Appendix A. Voltage exponent of the breakdown time of a two-layer gate stack

The gate dielectric considered here consists of two layers in series, each of which generates defects according to its own power law in time and in voltage. At low defect density the lifetime of such a stack follows a single power law in voltage. Its exponent is the mean of the two layer exponents, weighted by the contributions of the layers to the Weibull slope. This result is derived below from a cell model of percolation, together with the voltage range in which the density stays low and a bound on the error of the low-density limit.

A.1 Premises and conventions

The index i = 1, 2 labels the layers. V is the magnitude of the potential drop across the two layers together. It is applied at time t = 0 and then held constant, at fixed polarity and fixed temperature, and V₀ is a reference voltage. Logarithms are natural. The voltage exponent of a time x(V) is defined as −d ln x/d ln V, so that a positive exponent means that the time shortens as the voltage rises.

Premise 1 (cells). A stack of area A is divided into N = A/ℓ² columns, each running from one electrode to the other. A column consists of n₁ cubic cells of edge ℓ in layer 1 and n₂ such cells in layer 2, so that the layer thicknesses are dᵢ = nᵢℓ. The positive integers N, n₁ and n₂ depend neither on time nor on voltage.

Premise 2 (generation). No cell contains a defect at t = 0. Defects appear in each cell as a Poisson process, independently of all other cells, and are not removed. The mean number of defects in one cell of layer i, called the density of that layer, is

μᵢ(t, V) = [t/τᵢ(V)]^aᵢ.   (A1)

The time exponent aᵢ is positive and independent of voltage. The generation time τᵢ is the time at which the mean number of defects per cell reaches one.

Premise 3 (voltage law). The generation times are power laws in the stack voltage,

τᵢ(V) = τᵢ₀ (V/V₀)^(−mᵢ),   (A2)

with positive constants τᵢ₀ and mᵢ. The layers are numbered so that m₁ ≥ m₂, and the difference is written Δm = m₁ − m₂.

Premise 4 (breakdown). A cell is defective when it contains at least one defect, and a column is complete when all of its n₁ + n₂ cells are defective. The stack breaks down when the first column becomes complete. Until then Eqs. (A1) and (A2) hold in every cell, including the cells of a column whose part in the other layer is already wholly defective.

Premise 5 (low density). At the times and voltages considered, μ₁ ≪ 1 and μ₂ ≪ 1, and the probability that a cell is defective is taken to leading order in its density.

Premises 1 to 4 define what will be called the full model. Adding Premise 5 gives the low-density model.

Premise 3 is also met when each generation time is a power law in the voltage Vᵢ across its own layer, provided that the layers have constant permittivities εᵢ and that there is no net charge in them or at their interface. The electric displacement is then the same in both layers, ε₁V₁/d₁ = ε₂V₂/d₂. Together with V₁ + V₂ = V this gives

Vᵢ = κᵢV,   κᵢ = (dᵢ/εᵢ)/(d₁/ε₁ + d₂/ε₂).   (A3)

Hence Vᵢ^(−mᵢ) = κᵢ^(−mᵢ) V^(−mᵢ). The constant factor is absorbed into τᵢ₀, and the exponent of layer i is the same whether it is referred to Vᵢ, to the field Vᵢ/dᵢ or to V.

A.2 Failure distribution of the full model

Consider first one cell of layer i. By Premise 2 the number of defects in it has a Poisson distribution with mean μᵢ, so the probability of finding k defects is exp(−μᵢ) μᵢ^k/k!. The cell is defective unless k = 0, which gives the probability

pᵢ = 1 − exp(−μᵢ).   (A4)

Consider next one column. It is complete when n₁ cells of layer 1 and n₂ cells of layer 2 are all defective. These events are independent, so their probabilities multiply, and the probability that the column is complete at time t is

P(t, V) = p₁^n₁ p₂^n₂.   (A5)

Consider finally the whole stack. Since defects are not removed, a column that has become complete remains complete. The stack has therefore survived to time t when no column is complete at t, and it has failed otherwise. Different columns share no cell and are independent. The probability F that the stack has broken down by time t thus satisfies

1 − F(t, V) = [1 − P(t, V)]^N.   (A6)

The lifetime T_f is defined as the time at which F reaches a chosen failure fraction f, with 0 < f < 1. Setting F = f in Eq. (A6) and solving for P turns this definition into a condition on a single column:

P(T_f, V) = P_f,   P_f = 1 − (1 − f)^(1/N).   (A7)

As t runs from zero to infinity, each density rises continuously and strictly from zero to infinity. By Eqs. (A4) and (A5), P then rises continuously and strictly from 0 to 1, so Eq. (A7) has one solution and no other. The number P_f is fixed by f and N and does not contain the voltage. The whole voltage dependence of the lifetime is therefore found by following a line of constant P in the plane of t and V.

A.3 Low-density limit and Weibull slope

The expansion of Eq. (A4) is pᵢ = μᵢ(1 − μᵢ/2 + …), and Premise 5 replaces pᵢ by μᵢ. The column probability becomes

P_L = μ₁^n₁ μ₂^n₂ = (t/τ₁)^β₁ (t/τ₂)^β₂,   (A8)

where Eq. (A1) has been inserted and

β₁ = a₁n₁,   β₂ = a₂n₂.   (A9)

Define the sum of these exponents and the share of each layer in it by

β = β₁ + β₂,   w₁ = β₁/β,   w₂ = β₂/β.   (A10)

Both shares are positive, and w₁ + w₂ = 1. In Eq. (A8) the powers of t combine to t^β. The denominator is τ₁^β₁ τ₂^β₂, which equals (τ₁^w₁ τ₂^w₂)^β because βwᵢ = βᵢ. Therefore

P_L = (t/τ)^β,   τ = τ₁^w₁ τ₂^w₂.   (A11)

A column of the two-layer stack is thus described by one time scale τ, the weighted geometric mean of the two generation times.

To identify β, take the logarithm of Eq. (A6) and expand it in P:

−ln(1 − F) = −N ln(1 − P) = NP(1 + P/2 + …).

The probability P is of order n₁ + n₂ ≥ 2 in the densities, so the term P/2 in the bracket is of higher order than the terms μᵢ/2 already dropped. To leading order the right side is NP_L, and Eq. (A11) gives

F = 1 − exp[−(t/η)^β],   η = N^(−1/β) τ.   (A12)

This is a Weibull distribution with characteristic time η, at which F = 1 − 1/e. Taking logarithms twice gives

ln[−ln(1 − F)] = β ln t − β ln η,

so β is the slope of the left side against ln t, the Weibull slope of the stack.

The same steps, applied to a film that consists of the nᵢ cells of layer i alone, give the column probability (t/τᵢ)^βᵢ and hence the Weibull slope βᵢ. Equation (A10) therefore states that the slope of the stack is the sum of the slopes of its layers, and wᵢ is the fraction of that sum supplied by layer i.

A.4 The voltage exponent

Let t_f denote the lifetime in the low-density model, that is, the solution of Eq. (A7) with P replaced by P_L. By Eq. (A11) the condition reads (t_f/τ)^β = P_f, and so

t_f = P_f^(1/β) τ₁^w₁ τ₂^w₂.   (A13)

Its logarithm is linear in the logarithms of the generation times:

ln t_f = (1/β) ln P_f + w₁ ln τ₁ + w₂ ln τ₂.

Equation (A2) gives ln τᵢ = ln τᵢ₀ − mᵢ ln(V/V₀). Inserting this and collecting the terms that contain the voltage yields

ln t_f = [(1/β) ln P_f + w₁ ln τ₁₀ + w₂ ln τ₂₀] − (w₁m₁ + w₂m₂) ln(V/V₀).

By Premises 1 to 3 and Eq. (A7), neither the square bracket nor the coefficient of ln(V/V₀) depends on V. Setting V = V₀ shows that the square bracket is ln t_f(V₀). Exponentiation then gives the result:

t_f(V) = t_f(V₀) (V/V₀)^(−m),   (A14)

m = w₁m₁ + w₂m₂ = (a₁n₁m₁ + a₂n₂m₂)/(a₁n₁ + a₂n₂).   (A15)

Under Premises 1 to 5 the lifetime of the stack is a single power law in voltage, and its exponent is the slope-weighted mean of the layer exponents.

The origin of the weights is seen by inserting Eq. (A2) directly into Eq. (A8). The density of layer i varies as t^aᵢ V^(aᵢmᵢ), and it enters the column probability nᵢ times, so

P_L ∝ t^(β₁ + β₂) V^(β₁m₁ + β₂m₂).   (A16)

A rise in ln V increases ln P_L at the rate β₁m₁ + β₂m₂, and a fall in ln t decreases it at the rate β₁ + β₂. The two changes cancel, as Eq. (A7) requires, when the fall in ln t is m times the rise in ln V. The quantities that add over the layers are thus βᵢ and βᵢmᵢ, and m is the ratio of their sums.

Four consequences follow from Eq. (A15).

First, m is bounded by the layer exponents. Using w₁ + w₂ = 1,

m₁ − m = w₂Δm,   m − m₂ = w₁Δm.   (A17)

For Δm > 0 the stack exponent lies strictly between m₂ and m₁, and it is closer to the exponent of the layer with the larger slope. For Δm = 0 it equals the common value.

Second, m contains neither f nor N nor the prefactors τ₁₀ and τ₂₀. A change of area or of failure fraction multiplies the lifetime by the same factor at all voltages. The division of the voltage, Eq. (A3), acts through the prefactors and leaves m unchanged as well. A layer does not gain weight by generating defects faster than the other, as long as both satisfy Premise 5.

Third, m depends on the layer thicknesses. For a₁ = a₂ the time exponents cancel, and m is the thickness-weighted mean (d₁m₁ + d₂m₂)/(d₁ + d₂). For general time exponents, write m = m₂ + Δm β₁/β and add one cell to layer 2 at fixed aᵢ and mᵢ. This raises β to β + a₂ and leaves β₁ unchanged, so

m(n₂ + 1) − m(n₂) = −Δm β₁a₂/[β(β + a₂)].   (A18)

Thickening the layer with the smaller exponent therefore raises the Weibull slope of the stack and lowers its voltage exponent.

Fourth, Eq. (A14) fixes the projection of a lifetime from V₀ to a lower voltage V. The acceleration factor is

K = t_f(V)/t_f(V₀) = (V₀/V)^m = K₁^w₁ K₂^w₂,   (A19)

where Kᵢ = (V₀/V)^mᵢ is the factor by which the generation time of layer i lengthens. By Eq. (A17),

K₁/K = (V₀/V)^(w₂Δm),   K/K₂ = (V₀/V)^(w₁Δm).   (A20)

For Δm > 0, a projection made with m₁ overestimates the lifetime by the first of these factors, and a projection made with m₂ underestimates it by the second.

A.5 Voltage range of the low-density premise

Premise 5 has to hold at the lifetime itself, which changes with voltage. The densities rise with time, so it then holds at all earlier times too. Let ρᵢ = (t_f/τᵢ)^aᵢ be the density of layer i at t = t_f. By Eqs. (A2) and (A14) the ratio t_f/τᵢ varies as V^(mᵢ − m), and Eq. (A17) gives

ρ₁(V) = ρ₁(V₀) (V/V₀)^s₁,   s₁ = a₁w₂Δm,

ρ₂(V) = ρ₂(V₀) (V/V₀)^(−s₂),   s₂ = a₂w₁Δm.   (A21)

Since n₁s₁ = n₂s₂ = βw₁w₂Δm, the product ρ₁^n₁ ρ₂^n₂ is independent of voltage, in agreement with its value P_f required by Eqs. (A7) and (A8). For Δm = 0 each density is separately independent of voltage. For Δm > 0 they move in opposite directions: as the voltage is lowered, the stack fails with fewer defects in layer 1 and more in layer 2.

To make Premise 5 quantitative, choose a ceiling ρ* between 0 and 1 and require that neither density exceed it. For Δm > 0, solving ρ₂ ≤ ρ* and ρ₁ ≤ ρ* for the voltage gives V_low ≤ V ≤ V_high, with

V_low = V₀ [ρ₂(V₀)/ρ*]^(1/s₂),   V_high = V₀ [ρ*/ρ₁(V₀)]^(1/s₁).   (A22)

A necessary and sufficient condition for this range to exist is P_f ≤ (ρ*)^(n₁ + n₂). It is necessary because the product ρ₁^n₁ ρ₂^n₂ equals P_f. It is sufficient because, by Eq. (A21), there is a voltage at which the two densities are equal, and their common value there is P_f^(1/(n₁ + n₂)). A larger area or a smaller failure fraction lowers P_f, hence t_f and both densities, and so widens the range at both ends.

A.6 Error of the low-density lifetime

The lifetime T_f of the full model can be bracketed in terms of t_f. For any μ > 0,

μ exp(−μ/2) ≤ 1 − exp(−μ) ≤ μ.   (A23)

The upper bound holds because 1 − exp(−μ) is the integral of exp(−x) from 0 to μ, and the integrand does not exceed one. The lower bound follows from the identity 1 − exp(−μ) = 2 exp(−μ/2) sinh(μ/2) and from sinh x ≥ x for x ≥ 0. Applying Eq. (A23) to each cell of a column gives

P_L exp[−(n₁μ₁ + n₂μ₂)/2] ≤ P ≤ P_L.   (A24)

At t = t_f the upper bound reads P ≤ P_f. Since P increases with time, T_f ≥ t_f. The low-density lifetime is thus a lower bound on the lifetime of the full model at any density.

For a bound on the other side, write t = t_f exp(y) with y ≥ 0. Then P_L = P_f exp(βy) and μᵢ = ρᵢ exp(aᵢy). Let a be the larger of a₁ and a₂, and define

δ = (n₁ρ₁ + n₂ρ₂)/(2β).   (A25)

Then (n₁μ₁ + n₂μ₂)/2 ≤ βδ exp(ay), and the logarithm of the lower bound in Eq. (A24) gives

ln(P/P_f) ≥ β[y − δ exp(ay)].

At y = 2δ the right side is βδ[2 − exp(2aδ)], which is not negative if 2aδ ≤ ln 2. Under that condition P has reached P_f by the time t_f exp(2δ), and therefore

0 ≤ ln(T_f/t_f) ≤ 2δ.   (A26)

The leading term of the error follows from ln pᵢ = ln μᵢ − μᵢ/2 + O(μᵢ²). To first order in the densities Eq. (A7) becomes βy − βδ = 0, so that ln(T_f/t_f) ≈ δ. The parameter δ is computed from low-density quantities, so the error can be bounded without solving the full model.

Equation (A26) also bounds the error of the exponent. Define the mean exponent of the full model between V₀ and a lower voltage V by

m_mean = ln[T_f(V)/T_f(V₀)]/ln(V₀/V).   (A27)

By Eq. (A14), m_mean − m is the difference between the values of ln(T_f/t_f) at V and at V₀, divided by ln(V₀/V). If 2aδ ≤ ln 2 at both voltages, both values lie between 0 and 2δ_max, where δ_max is the larger of the two values of δ. Hence

|m_mean − m| ≤ 2δ_max/ln(V₀/V).   (A28)

A.7 Local exponent at finite density

The full model also has a weighted-mean exponent, but with weights that depend on the densities. The logarithm of Eq. (A7) is

n₁ ln p₁ + n₂ ln p₂ = ln P_f.

From Eq. (A4),

d ln pᵢ = gᵢ d ln μᵢ,   gᵢ = μᵢ/[exp(μᵢ) − 1].   (A29)

The series 1/gᵢ = 1 + μᵢ/2 + μᵢ²/6 + … has positive terms, so gᵢ falls monotonically from 1 to 0 as μᵢ goes from zero to infinity. From Eqs. (A1) and (A2), evaluated at t = T_f,

d ln μᵢ = aᵢ (d ln T_f + mᵢ d ln V).

Since P_f is constant, differentiating the lifetime condition gives

β₁g₁ (d ln T_f + m₁ d ln V) + β₂g₂ (d ln T_f + m₂ d ln V) = 0.

The coefficient β₁g₁ + β₂g₂ of d ln T_f is positive, so the equation can be solved for the local exponent m_loc = −d ln T_f/d ln V:

m_loc = (β₁g₁m₁ + β₂g₂m₂)/(β₁g₁ + β₂g₂),   (A30)

with g₁ and g₂ taken at the densities reached at T_f. As both densities tend to zero, both gᵢ tend to one and Eq. (A15) is recovered. To obtain the deviation, write m_loc = m₂ + Δm w₁g₁/(w₁g₁ + w₂g₂) and subtract m = m₂ + Δm w₁. With 1 − w₁ = w₂ this gives

m_loc − m = Δm w₁w₂ (g₁ − g₂)/(w₁g₁ + w₂g₂) ≈ Δm w₁w₂ (μ₂ − μ₁)/2,   (A31)

where the last form is of first order in the densities and uses gᵢ ≈ 1 − μᵢ/2. The layer with the higher density thus loses weight, and the exponent moves toward that of the other layer.

For Δm > 0 the limits of the full model follow if Premises 1 to 4 are kept at all voltages. By Eq. (A1), μ₂^(1/a₂)/μ₁^(1/a₁) = τ₁/τ₂, and this ratio grows without bound as V tends to zero. At the lifetime, p₁^n₁ ≥ P_f because p₂ ≤ 1, so μ₁ stays above a positive constant. It follows that μ₂ tends to infinity, p₂ to one and g₂ to zero. Then p₁ tends to P_f^(1/n₁), which is less than one, so g₁ keeps a positive limit and m_loc tends to m₁. The same argument with the layers exchanged shows that m_loc tends to m₂ as V grows without bound. The constant exponent of Eq. (A15) therefore describes the range between these two limits in which both layers are at low density.

A.8 Numerical illustration

Take a model stack in which layer 1 stands for SiO₂ and layer 2 for HfO₂. All its parameters are assumed, and the results are those of the model. The assumed voltage exponents are m₁ = 44 and m₂ = 25, and the assumed time exponents are a₁ = 0.4 and a₂ = 0.3. The assumed cell edge is ℓ = 0.5 nm, with assumed cell numbers n₁ = 2 and n₂ = 4, so that d₁ = 1.0 nm and d₂ = 2.0 nm. At the reference voltage V₀ = 2.0 V the assumed generation times are τ₁₀ = 1.0 × 10⁸ s and τ₂₀ = 1.0 × 10⁷ s. The lifetime is sought for an area A = 0.01 mm² and a failure fraction f = 0.01, first at V₀ and then at V = 1.2 V.

Equations (A9) and (A10) give the layer slopes β₁ = 0.80 and β₂ = 1.2, the stack slope β = 2.0, and the weights w₁ = 0.40 and w₂ = 0.60. By Eq. (A15) the voltage exponent of the stack is

m = (0.80 × 44 + 1.2 × 25)/2.0 = 32.6.

It lies closer to the exponent of the HfO₂ layer, which supplies the larger part of the slope.

The stack has N = 4.0 × 10¹⁰ columns, so Eq. (A7) gives P_f = 2.51 × 10⁻¹³. At V₀ the time scale of Eq. (A11) is τ = 2.51 × 10⁷ s, and Eq. (A13) gives t_f = 12.6 s. The acceleration factor of Eq. (A19) is K = 1.71 × 10⁷, and the projected lifetime at 1.2 V is t_f = 2.15 × 10⁸ s.

The densities at the lifetime are ρ₁ = 0.00174 and ρ₂ = 0.0170 at V₀, and ρ₁ = 1.69 × 10⁻⁴ and ρ₂ = 0.0544 at the lower voltage. They follow Eq. (A21) with s₁ = 4.56 and s₂ = 2.28. For a chosen ceiling ρ* = 0.1, Eq. (A22) gives a range from V_low = 0.919 V to V_high = 4.86 V, which contains both voltages.

The error parameter of Eq. (A25) is δ = 0.0179 at V₀ and δ = 0.0545 at the lower voltage, and both values satisfy 2aδ ≤ ln 2. Solving Eq. (A7) numerically in the full model gives T_f = 12.8 s and T_f = 2.27 × 10⁸ s. The corresponding values of ln(T_f/t_f) are 0.0179 and 0.0552, within the bounds of Eq. (A26). The local exponent of Eq. (A30) is 32.64 at V₀ and 32.73 at the lower voltage; both exceed m because the HfO₂ layer has the higher density. The mean exponent of Eq. (A27) is 32.67. It differs from m by 0.073, within the bound of 0.21 set by Eq. (A28).

A plateau close to the low-density value m = 32.6 extends from V_low = 0.919 V to V_high = 4.86 V when the local exponent m_loc of this stack is plotted against voltage, at fixed A = 0.01 mm² and f = 0.01. Outside this range, with Premises 1 to 4 kept at all voltages, the layer with the higher density saturates with defects and loses its weight. The exponent then rises to m₁ = 44 at low voltage and falls to m₂ = 25 at high voltage.

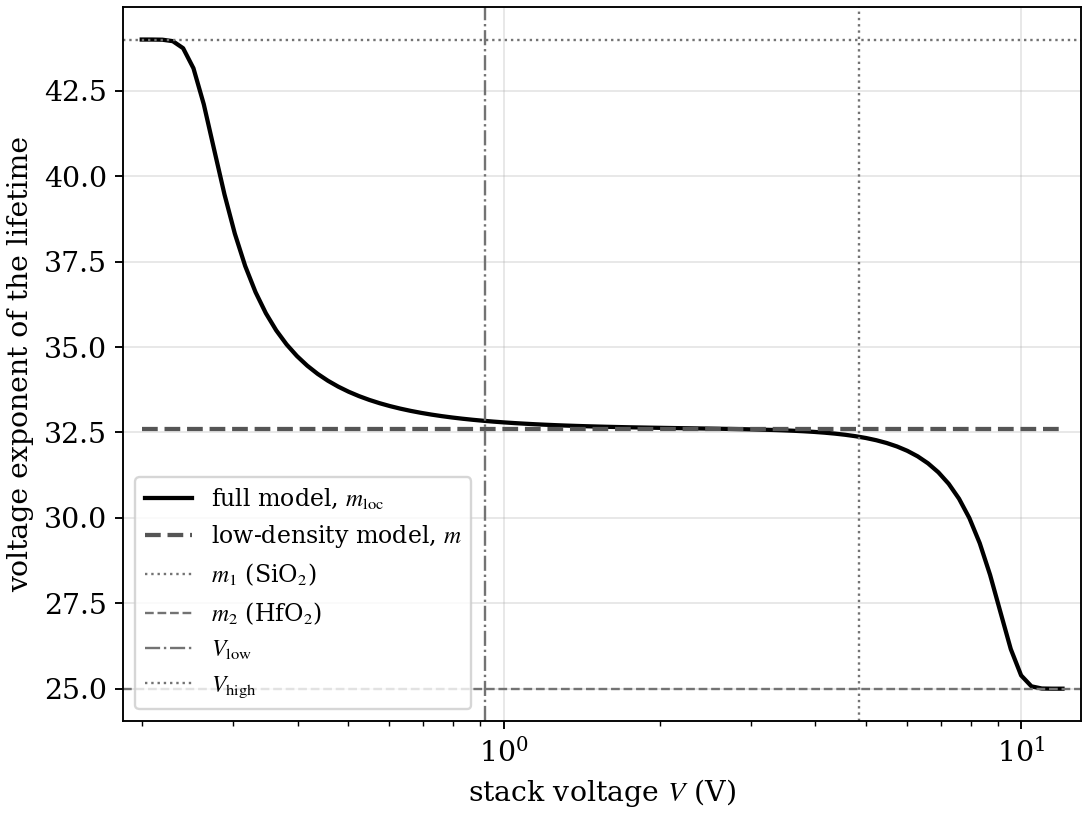

For the projection from 2.0 V to 1.2 V, the slope-weighted exponent m = 32.6 therefore gives an acceleration factor that is 3.7 % below that of the full model. By Eq. (A20), a projection with the SiO₂ exponent 44 would exceed the low-density lifetime by a factor of 338, and a projection with the HfO₂ exponent 25 would fall short of it by a factor of 48.5.